Dear colleague,

The direct current that you collect at the body contact of a pulsed MOS transistor counts the interface traps that take up both an electron and a hole in each gate period. A trap near a band edge gives its carrier back while the gate voltage is still ramping, and so drops out of the count. I derive here which traps remain and how the current depends on your rise and fall times, and then evaluate it for a model SiC transistor.

## Premises and conventions

Take an n-channel transistor with a p-type body and gate area $A$. Source, drain and body are held at the same potential. The elementary charge $q$ is positive, $k$ is Boltzmann's constant and $T$ is the temperature. A trap energy $E$ is an electron energy, referred to the band edges $E_v$ and $E_c$ at the interface, so it does not change with band bending. The gap is $E_g=E_c-E_v$.

1. **Traps.** The traps are independent, and each is either empty or holds one electron, with degeneracy factor one. Their density $D_{it}$, per unit area and unit energy, is uniform over the gate area and across the gap. The capture cross sections $\sigma_n$ and $\sigma_p$ do not depend on energy.

2. **Carriers.** Free carriers obey Boltzmann statistics, with effective densities of states $N_c$ and $N_v$ and a common thermal velocity $v_{th}$. The emission rates of the traps keep their equilibrium values throughout the pulse.

3. **Pulse.** The gate voltage is a trapezoid of frequency $f$ between $V_L$ and $V_H$, with amplitude $\Delta V_G=V_H-V_L$. The edges are linear. The rise time $t_r$ and fall time $t_f$ refer to the full swing.

4. **Surface.** The surface follows the gate without delay and has three states. Above the threshold voltage $V_T$ it is inverted, with an electron density $n_s<N_c$ and no holes. Below the flat-band voltage $V_{FB}$ it is accumulated, with a hole density $p_s<N_v$ and no electrons. In between it is depleted of both. The two switching voltages are fixed, and $V_L<V_{FB}<V_T<V_H$.

5. **Paths of the charge.** Free electrons come from and return to the source and drain. Free holes come from and return to the body. The interface traps are the sole place where the two recombine, and there is no leakage through the oxide or the junctions.

Three conditions on the time scales will complete this list once the rates are defined.

## The rate equation of a trap

Let $\theta(E,t)$ be the probability that a trap at energy $E$ holds an electron. An empty trap fills by capturing an electron or by emitting a hole. A filled trap empties by emitting an electron or by capturing a hole. With surface densities $n(t)$ and $p(t)$, these four processes give the Shockley–Read–Hall equation

$$\frac{d\theta}{dt}=\big[\sigma_n v_{th}n\,(1-\theta)-e_n\theta\big]-\big[\sigma_p v_{th}p\,\theta-e_p(1-\theta)\big].\tag{1}$$

The first bracket is the net rate of electron capture and the second is the net rate of hole capture.

The emission rates $e_n$ and $e_p$ follow from detailed balance, which makes each bracket vanish in equilibrium. Let $E_i$ be the intrinsic level and $n_i=\sqrt{N_cN_v}\,\exp(-E_g/2kT)$ the intrinsic density. For a Fermi level $E_F$,

$$n=n_i\,\mathrm e^{(E_F-E_i)/kT},\qquad p=n_i\,\mathrm e^{(E_i-E_F)/kT},\qquad \frac{1-\theta}{\theta}=\mathrm e^{(E-E_F)/kT}.$$

When you insert these in the two brackets, $E_F$ cancels and leaves

$$\begin{aligned}e_n&=\sigma_n v_{th}n_i\,\mathrm e^{(E-E_i)/kT}=\sigma_n v_{th}N_c\,\mathrm e^{-(E_c-E)/kT},\\ e_p&=\sigma_p v_{th}n_i\,\mathrm e^{(E_i-E)/kT}=\sigma_p v_{th}N_v\,\mathrm e^{-(E-E_v)/kT}.\end{aligned}\tag{2}$$

The two rates are equal at the energy $E_0=E_i+\tfrac12kT\ln(\sigma_p/\sigma_n)$. Calling their common value $e_0$, we can write

$$e_n=e_0\,\mathrm e^{(E-E_0)/kT},\qquad e_p=e_0\,\mathrm e^{-(E-E_0)/kT},\qquad e_0=v_{th}n_i\sqrt{\sigma_n\sigma_p}.\tag{3}$$

I shall call the traps above $E_0$ the upper traps and those below it the lower traps. For the capture rates in inversion and in accumulation I write

$$c_n=\sigma_n v_{th}n_s,\qquad c_p=\sigma_p v_{th}p_s.$$

## The four intervals of a period

By premise 4 a period consists of inversion, depletion on the falling edge, accumulation, and depletion on the rising edge. On the falling edge the gate voltage moves at the rate $\Delta V_G/t_f$ and must cover $|V_{FB}-V_T|$ between the departure of the electrons and the arrival of the holes. On the rising edge it covers the same span at the rate $\Delta V_G/t_r$. The two depletion intervals therefore last

$$t_e=\frac{|V_{FB}-V_T|}{\Delta V_G}\,t_f,\qquad t_h=\frac{|V_{FB}-V_T|}{\Delta V_G}\,t_r.\tag{4}$$

During them there is nothing to capture, and the traps can only emit. The subscripts indicate that electrons are lost in the first interval and holes in the second. The rest of the period is divided between the time $t_I$ spent above $V_T$ and the time $t_A$ spent below $V_{FB}$.

The three conditions on the time scales are

$$\text{(a)}\quad \frac{e_0}{f}\ll1,\qquad\qquad \text{(b)}\quad c_nt_I\gg1,\quad c_pt_A\gg1,$$

$$\text{(c)}\quad \eta\equiv\Big(\frac1{c_n}+\frac1{c_p}\Big)\Big(\frac1{t_e}+\frac1{t_h}\Big)\ll1.$$

Condition (a) says that a trap at $E_0$ is unlikely to emit within a period. Condition (b) says that capture runs to completion in inversion and in accumulation. Condition (c) says that the capture times are short compared with the depletion intervals.

## The current as a count of recombinations

Equation (1) is linear in $\theta$, and the difference of any two of its solutions decays. The occupancy therefore settles into a periodic state. Integrating (1) over one period of that state makes the left side zero, so the two brackets have equal integrals:

$$N(E)=\oint\big[\sigma_n v_{th}n\,(1-\theta)-e_n\theta\big]dt=\oint\big[\sigma_p v_{th}p\,\theta-e_p(1-\theta)\big]dt.\tag{5}$$

Thus $N(E)$ is both the net number of electrons and the net number of holes that one trap absorbs per period. It is the number of pairs that the trap recombines.

The charges of the inversion, depletion and accumulation layers return to their starting values after each period, so they add nothing to the mean current. By premise 5, every hole absorbed must then be replaced through the body contact and every electron through the source and drain. I count the current as positive when it flows from your circuit into the body. The charge pumped per period and the mean current are

$$Q_{cp}=qA\int_{E_v}^{E_c}D_{it}\,N(E)\,dE,\qquad I_{cp}=fQ_{cp}.\tag{6}$$

For uniform $D_{it}$ this becomes

$$I_{cp}=qfAD_{it}\,\Delta E,\qquad \Delta E\equiv\int_{E_v}^{E_c}N(E)\,dE.\tag{7}$$

It remains to find $N(E)$ and its integral $\Delta E$.

## One trap through one period

Take an upper trap. By (3) its hole emission rate is below $e_0$, so the probability that it emits a hole during a period is below $e_0/f$. Condition (a) lets us drop $e_p$ for this trap. Now follow it through the four intervals.

**Inversion.** Equation (1) reads $d\theta/dt=c_n(1-\theta)-e_n\theta$. From any starting value $\theta_0$ its solution is

$$\theta(t)=\theta_1+(\theta_0-\theta_1)\,\mathrm e^{-(c_n+e_n)t},\qquad \theta_1=\frac{c_n}{c_n+e_n}.$$

At the end of the interval the exponential is smaller than $\exp(-c_nt_I)$, and we drop it by condition (b). The trap leaves inversion with occupancy $\theta_1$, whatever its earlier state.

**Falling edge.** With both carrier densities zero, $d\theta/dt=-e_n\theta$. When the holes arrive, the occupancy has fallen to

$$\theta_2=\theta_1\,\mathrm e^{-e_nt_e}.$$

The emitted electrons go back to the source and drain, from which they came, and carry no net charge around your circuit.

**Accumulation.** Hole capture now competes with electron emission, and $d\theta/dt=-(c_p+e_n)\theta$. The number of holes captured is

$$\int_0^{t_A}c_p\,\theta_2\,\mathrm e^{-(c_p+e_n)t}\,dt=\frac{c_p}{c_p+e_n}\,\theta_2,$$

where condition (b) has removed the contribution of the upper limit. The trap ends this interval empty.

**Rising edge.** The empty trap has no electron to emit and none to capture, so it stays empty until inversion begins again.

With $e_p$ dropped, the hole integral in (5) receives its whole value from accumulation. Hence

$$N(E)=\frac{c_n}{c_n+e_n}\;\mathrm e^{-e_nt_e}\;\frac{c_p}{c_p+e_n}\qquad(E>E_0).\tag{8}$$

The three factors are the probabilities that the trap is filled in inversion, that it keeps its electron through the falling edge, and that it then captures a hole before it emits.

For a lower trap we drop $e_n$ by the same argument and follow the probability $1-\theta$ that it is empty. Accumulation brings this probability to $c_p/(c_p+e_p)$. Hole emission on the rising edge multiplies it by $\exp(-e_pt_h)$. In inversion, a trap that is still empty fills by electron capture with probability $c_n/(c_n+e_p)$, and otherwise by hole emission. The electron integral in (5) then gives

$$N(E)=\frac{c_p}{c_p+e_p}\;\mathrm e^{-e_pt_h}\;\frac{c_n}{c_n+e_p}\qquad(E<E_0).\tag{9}$$

Near $E_0$ all three factors are close to one, and each trap recombines one pair per period. Towards either band edge the emission rate grows exponentially and $N$ falls towards zero. The recombining traps thus occupy a central window of the gap.

## Summing over the gap

Let $W_+$ be the integral of (8) from $E_0$ to $E_c$. Use the variable $x=e_nt_e$, for which (3) gives $dE=kT\,dx/x$. The limits become $x_0=e_0t_e$ and $x_c=\sigma_nv_{th}N_ct_e$. With $a=c_nt_e$ and $b=c_pt_e$,

$$\frac{W_+}{kT}=\int_{x_0}^{\infty}\frac{\mathrm e^{-x}}{x}\,g(x)\,dx,\qquad g(x)=\begin{cases}\dfrac1{(1+x/a)(1+x/b)},&x<x_c,\\ 0,&x>x_c.\end{cases}$$

We can replace $g$ by one and bound the error. For positive $u$ and $v$,

$$1-\frac1{(1+u)(1+v)}=\frac{u}{1+u}+\frac{v}{(1+u)(1+v)}<u+v,$$

so $1-g<x(1/a+1/b)$ below $x_c$. The same inequality holds above $x_c$: there $1-g=1$, while $n_s<N_c$ implies $x>x_c>a$. Multiplying by $\mathrm e^{-x}/x$ and integrating shows that the replacement raises $W_+/kT$ by less than $1/a+1/b$, which is small by condition (c).

The remaining integral is done by parts:

$$\int_{x_0}^\infty\frac{\mathrm e^{-x}}{x}\,dx=-\mathrm e^{-x_0}\ln x_0+\int_0^\infty\mathrm e^{-x}\ln x\,dx-\int_0^{x_0}\mathrm e^{-x}\ln x\,dx.$$

The integral from zero to infinity is $\Gamma'(1)=-\gamma$, where $\gamma$ = 0.5772 is Euler's constant. In the last integral, integrate by parts again with $1-\mathrm e^{-x}$ as the antiderivative of $\mathrm e^{-x}$. The logarithmic terms combine to give

$$\int_{x_0}^\infty\frac{\mathrm e^{-x}}{x}\,dx=-\ln x_0-\gamma+\int_0^{x_0}\frac{1-\mathrm e^{-x}}{x}\,dx.$$

The last integrand lies between zero and one, so that term is below $x_0$. Since $t_e<1/f$, condition (a) lets us drop it.

Equation (9) has the same form as (8), so the integral $W_-$ over the lower traps follows from the same steps with $x=e_pt_h$. The two results are

$$W_+=kT\Big[\ln\frac1{e_0t_e}-\gamma\Big],\qquad W_-=kT\Big[\ln\frac1{e_0t_h}-\gamma\Big].\tag{10}$$

Their sum is the width of the window,

$$\Delta E=2kT\Big[\ln\frac1{e_0\sqrt{t_et_h}}-\gamma\Big].\tag{11}$$

Adding the bounds for the two halves, we find that (11) exceeds the integral of (8) and (9) by less than $\eta kT$, or falls short of it by less than $(e_0/f)kT$.

## The charge-pumping current

Insert $e_0$ from (3) and the times (4) in (11), and the result in (7):

$$\boxed{I_{cp}=2qfAD_{it}\,kT\left\{\ln\left[\frac{\Delta V_G}{v_{th}n_i\sqrt{\sigma_n\sigma_p}\;|V_{FB}-V_T|\,\sqrt{t_rt_f}}\right]-\gamma\right\}}\tag{12}$$

This holds under premises 1 to 5 and conditions (a) to (c). The argument of the logarithm is larger than $f/e_0$, so condition (a) makes the current positive. The densities $n_s$ and $p_s$ have dropped out, as have the times $t_I$ and $t_A$. The charge per period depends on the pulse through the geometric mean of the two slew rates, $\Delta V_G/t_r$ and $\Delta V_G/t_f$.

The same current would flow if every trap between $E_h=E_0-W_-$ and $E_e=E_0+W_+$ recombined one pair per period and all others none. By (3) and (10), these effective edges are the energies at which $e_pt_h$ and $e_nt_e$ equal $\mathrm e^{-\gamma}$. The second forms in (2) then locate them:

$$E_c-E_e=kT\ln\big(\mathrm e^{\gamma}\sigma_nv_{th}N_c\,t_e\big),\qquad E_h-E_v=kT\ln\big(\mathrm e^{\gamma}\sigma_pv_{th}N_v\,t_h\big).\tag{13}$$

Both logarithms are positive, because their arguments exceed $c_nt_e$ and $c_pt_h$, which are large by condition (c). The window therefore lies inside the gap. Your fall time sets its upper edge and your rise time sets its lower edge.

If you instead cut the window where the emission time equals the time available, at $e_nt_e=1$ and $e_pt_h=1$, the constant $\gamma$ disappears and you obtain the sharp-cutoff form

$$I_{cp}^{\text{sharp}}=2qfAD_{it}\,kT\,\ln\left[\frac{\Delta V_G}{v_{th}n_i\sqrt{\sigma_n\sigma_p}\;|V_{FB}-V_T|\,\sqrt{t_rt_f}}\right].\tag{14}$$

Its window is wider by $2\gamma kT$. Equation (14) turns into (12) when $\sqrt{\sigma_n\sigma_p}$ is multiplied by $\mathrm e^\gamma$ = 1.78. A fit of your data with (14) thus returns the same $D_{it}$ as a fit with (12), and a cross section larger by that factor.

## What a sweep of the edge times gives you

Divide (12) by $f$ and write it as

$$Q_{cp}=S\ln\frac{t^*}{\sqrt{t_rt_f}},\qquad S=2qAD_{it}kT,\qquad t^*=\frac{\mathrm e^{-\gamma}\,\Delta V_G}{v_{th}n_i\sqrt{\sigma_n\sigma_p}\,|V_{FB}-V_T|}.\tag{15}$$

A plot of $Q_{cp}$ against $\ln\sqrt{t_rt_f}$ is a straight line of slope $-S$. The slope gives you $D_{it}$ without knowledge of the cross sections, of $n_i$ or of the switching voltages. The extrapolated zero $t^*$ gives the geometric mean of the cross sections, provided you know the other factors in it. The two cross sections enter as a product and cannot be separated this way.

The extrapolation magnifies an error in the slope. From (15), $\ln t^*=\ln\sqrt{t_rt_f}+Q_{cp}/S$, and $Q_{cp}/S=\Delta E/2kT$. If you overestimate $S$ by a factor $1+\varepsilon$ at a given measured $Q_{cp}$, the inferred $\sqrt{\sigma_n\sigma_p}$ is multiplied by

$$\exp\Big(\frac{\Delta E}{2kT}\,\frac{\varepsilon}{1+\varepsilon}\Big).\tag{16}$$

Varying the two edges separately lets you check the premise of uniform density. Equation (6) also holds for a density that depends on energy. For the upper traps, with $g$ replaced by one, $N=\mathrm e^{-x}$ and $x$ is proportional to $t_f$. The lower traps do not depend on $t_f$. Therefore

$$\frac{\partial Q_{cp}}{\partial\ln t_f}=-qA\int D_{it}(E)\,x\,\mathrm e^{-x}\,dE=-qAkT\int_0^\infty D_{it}\,\mathrm e^{-x}\,dx,$$

where conditions (a) and (c) have extended the limits, and $E=E_e+kT(\ln x+\gamma)$. The weight $\mathrm e^{-x}$ integrates to one. Under it, $\ln x$ has the mean $\Gamma'(1)=-\gamma$ and the variance $\Gamma''(1)-\gamma^2=\pi^2/6$. The fall-time slope thus measures an average of $D_{it}$ centred on $E_e$, with a root-mean-square width $\pi kT/\sqrt6$. The rise-time slope measures the corresponding average around $E_h$. For uniform $D_{it}$ both slopes must equal $-S/2$.

## A SiC transistor with microsecond edges

Take a 4H-SiC transistor at $T$ = 300 K with a gate area of 1000 µm². For the gap I use the compiled value $E_g$ = 3.26 eV (Deguchi 2016). It is listed without a temperature, and I assume that it applies here. The following parameters are assumed round values, so the results belong to this model transistor.

| Assumed parameter | Value |
|---|---|
| $N_c$ | 2 × 10¹⁹ cm⁻³ |
| $N_v$ | 3 × 10¹⁹ cm⁻³ |
| $v_{th}$ | 10⁷ cm/s |
| $\sigma_n$ | 10⁻¹⁵ cm² |
| $\sigma_p$ | 10⁻¹⁶ cm² |
| $D_{it}$ | 2 × 10¹¹ cm⁻² eV⁻¹ |
| $n_s$ | 10¹⁸ cm⁻³ |
| $p_s$ | 10¹⁸ cm⁻³ |
| $V_T$ | 4 V |
| $V_{FB}$ | −2 V |

Pulse the gate from −10 V to 10 V at 10 kHz, with $t_r$ = 1 µs, $t_f$ = 2 µs and plateaus of equal length. Equation (4) gives $t_e$ = 0.60 µs and $t_h$ = 0.30 µs. With $kT$ = 25.9 meV, the intrinsic density is 1.0 × 10⁻⁸ cm⁻³ and $e_0$ = 3.2 × 10⁻¹⁷ s⁻¹.

The three conditions are met. For (a), $e_0/f$ = 3.2 × 10⁻²¹. For (b), $c_nt_I$ = 4.9 × 10⁵ and $c_pt_A$ = 5.0 × 10⁴. For (c), $\eta$ = 0.0055, so (11) overestimates the window by less than 0.14 meV.

By (13), emission on the falling edge removes the top 0.317 eV of the gap, and emission on the rising edge removes the bottom 0.250 eV. The window that remains is $\Delta E$ = 2.69 eV wide, or 83 % of the gap. The logarithm in (12) is 52.65, the pumped charge is 0.863 pC per period, and the current is

**$I_{cp}$ = 8.627 nA.**

As a check, keep all four processes of (1) for every trap, with the occupancy relaxed at the ends of inversion and accumulation as condition (b) prescribes. Numerical integration of (5) across the gap then gives 8.627 nA, with a window narrower than (11) by 0.14 meV. The sharp-cutoff form (14) gives 8.723 nA, which is 1.1 % above (12).

The number of pairs $N(E)$ that one trap recombines per period, with all four processes kept, is plotted across the gap at 300 K and 10 kHz, for $t_r$ = 1 µs and $t_f$ = 2 µs and for edges ten times longer. It equals one in the central window and falls to zero within a few $kT$ of the effective edges $E_h$ and $E_e$ of (13), which are marked for the faster pulse. The slower pulse moves both flanks inward and leaves the plateau unchanged.

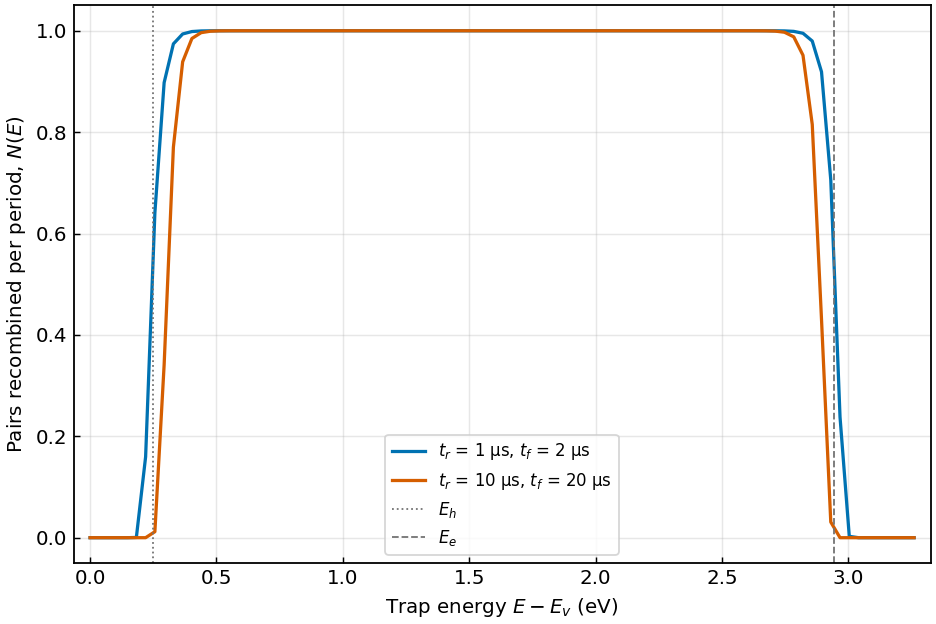

If you make both edges ten times longer at the same frequency, each edge of the window moves inward by $kT\ln10$ = 59.5 meV. The current falls to 8.246 nA, a drop of 4.4 %, and this drop is the signal from which you obtain $S$. Since $\Delta E/2kT$ = 52.1, a slope that is too large by 2 % makes $D_{it}$ too large by the same percentage and, by (16), makes $\sqrt{\sigma_n\sigma_p}$ too large by a factor of 2.8.